# Two soft walls around a silicon film

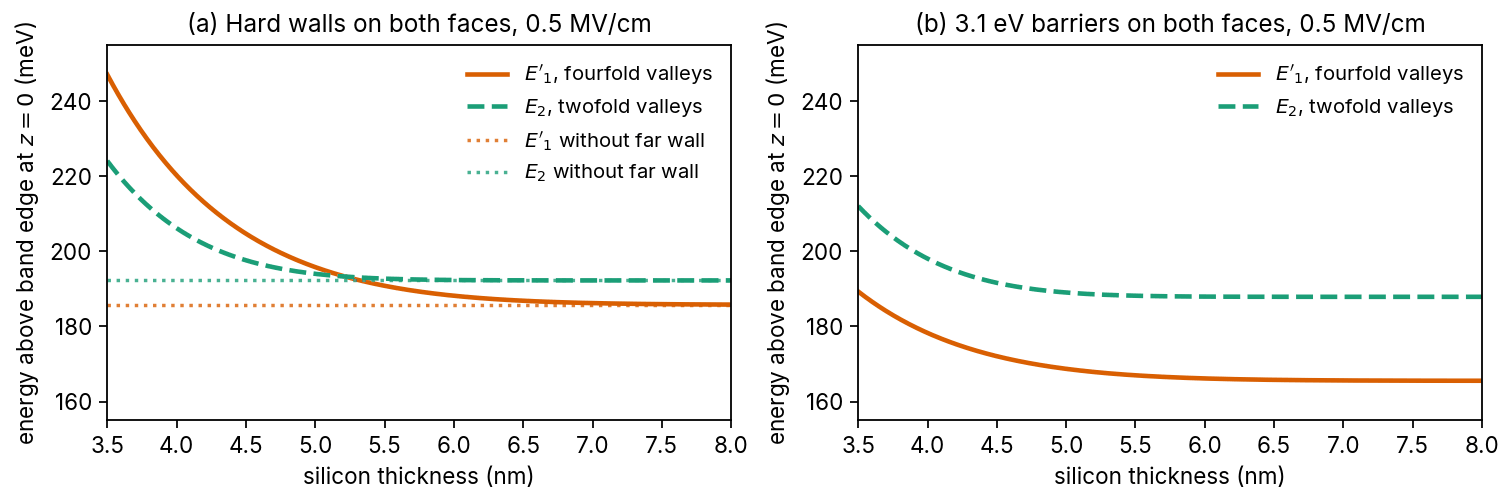

Effective-mass levels are shown for a silicon film in a uniform field, with force $eF = 50$ meV/nm pushing electrons towards the face at $z=0$. The fourfold valleys have the lighter mass along $z$.

1. In (a), the dotted lines give the levels with only the near wall. A curve rises from its dotted line once its state feels the far wall.
2. In (b), both walls become finite barriers. Model each as a hard wall moved outwards by a distance $d$. Find $d$ for the orange level by comparing the panels at 8 nm, where the level drops by $eFd$.

Let $E_a(w)$ be the solid orange curve in (a) at thickness $w$. **Which expression predicts the orange level in (b) at 3.5 nm?**

**A.** $E_a(3.5\text{ nm}) - eFd$

**B.** $E_a(3.5\text{ nm}+d) - eFd$

**C.** $E_a(3.5\text{ nm}+2d) - eFd$

**D.** $E_a(3.5\text{ nm}+2d)$

## Answer: C

The drop at 8 nm is about 20 meV, so $d \approx 20/50 = 0.4$ nm. Two displaced walls make a 4.3 nm well, whose lowest potential lies $eFd$ below the band edge at $z=0$. Read (a) at 4.3 nm, subtract 20 meV, and compare with the left end of the orange curve in (b).

- **A** lowers the potential minimum but keeps the old width. It gives about 227 meV.
- **B** moves only the near wall. It gives about 205 meV, still too high, because the thin film also gains room at its far face.
- **D** has the right width but omits the lower minimum. It gives about 210 meV, and at 8 nm it would predict almost no change between the panels.

The teal curves drop far less at 8 nm, so their $d$ is smaller: a heavier mass along $z$ reduces the displacement. Softening therefore relieves the orange level most, and the crossing in (a) is absent from (b) over this range. The barrier model ignores the in-plane wavevector; conserving it at the interface would reduce the orange displacement.